# Valence-band curvature inferred from conduction-band non-parabolicity

The conduction band of a direct-gap semiconductor flattens away from Γ, and the way it does so carries information about the valence states below it. We use this to recover a valence parameter from the conduction dispersion alone, taking the other band parameters as known. The test case is an unstrained cubic crystal in an eight-band $k\cdot p$ model without inversion-asymmetry terms. Figure 1 shows the ratio $R=E_\mathrm{par}/E$, where $E$ is the conduction energy above the band edge and $E_\mathrm{par}$ is that of a parabola with the same edge mass, at the same wave vector $k$.

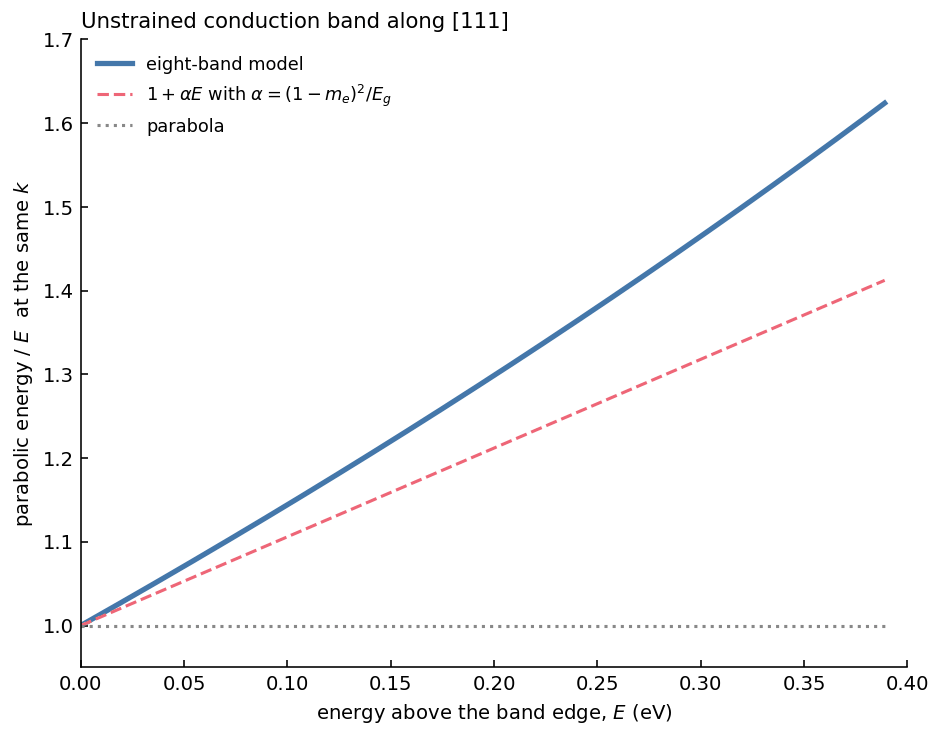

**Figure 1.** Non-parabolicity of the conduction band along [111]. Blue, solid: eight-band model, for $k$ up to 0.08 Å⁻¹. Salmon, dashed: two-band estimate $R=1+\alpha E$ with $\alpha=(1-m_e)^2/E_g$. Grey, dotted: parabolic band. Parameters: gap $E_g=0.872$ eV, spin-orbit splitting $\Delta=0.295$ eV, Kane energy $E_P=25.6$ eV, edge mass $m_e=0.0386$ in units of the free-electron mass.

The quantity needed is the slope of the blue curve at the band edge, $\alpha_0$. Because the curve bends upwards, we obtain it from chords drawn from the common starting point at $R=1$. Reading the blue curve at $E=0.20$ eV and at its right-hand end gives chord slopes $(R-1)/E$ of about 1.5 and 1.6 eV⁻¹. Linear extrapolation of these slopes to $E=0$ yields $\alpha_0\approx1.40$ eV⁻¹, with a reading uncertainty of roughly 0.07 eV⁻¹. The dashed line has a slope of only 1.06 eV⁻¹.

To identify the origin of the excess, we expand the conduction energy to fourth order in $k$. Let $\Lambda k^2$ be the diagonal energy of the p-like valence state oriented along $k$, excluding its repulsion by the conduction band. With $c=\hbar^2/2m_0=3.81$ eV Å², where $m_0$ is the free-electron mass,

$$
\alpha_0\simeq m_eE_P\left[\frac{2}{3E_g^2}+\frac{1}{3(E_g+\Delta)^2}\right]-\frac{E_Pm_e^2}{c}\,G^2\Lambda,
$$

$$
G=\frac{2}{3E_g}+\frac{1}{3(E_g+\Delta)}.
$$

A transverse contribution, below 1% of the $\Lambda$ term here, has been dropped. The first term describes coupling to the light-hole and split-off states with $\Lambda=0$. It equals 1.11 eV⁻¹, so spin-orbit splitting and the actual Kane energy together account for little of the separation between the blue and dashed curves: without $\Lambda$, the blue curve would leave the origin almost along the dashed line.

The remaining 0.29 eV⁻¹ fixes the hidden parameter. The prefactor of $-\Lambda$ is 0.0110 eV⁻² Å⁻², which gives $\Lambda\approx-26$ eV Å², with an uncertainty of about 6 eV Å² from reading the graph. The value entered in the model is $-25.9$ eV Å². Its negative sign has a direct meaning: the valence state sinks as $k$ grows, the energy denominator widens, and the upward push on the conduction band weakens. The conduction band therefore flattens faster than it would above a valence state with $\Lambda=0$.

In terms of the Luttinger parameters with the conduction-band contribution removed, $\Lambda=-c(\gamma_1'+4\gamma_3')$. The [111] dispersion thus determines this sum, about 7, but the edge slope does not separate $\gamma_1'$ from $\gamma_3'$.

A run of the calculation behind this took 0.43 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
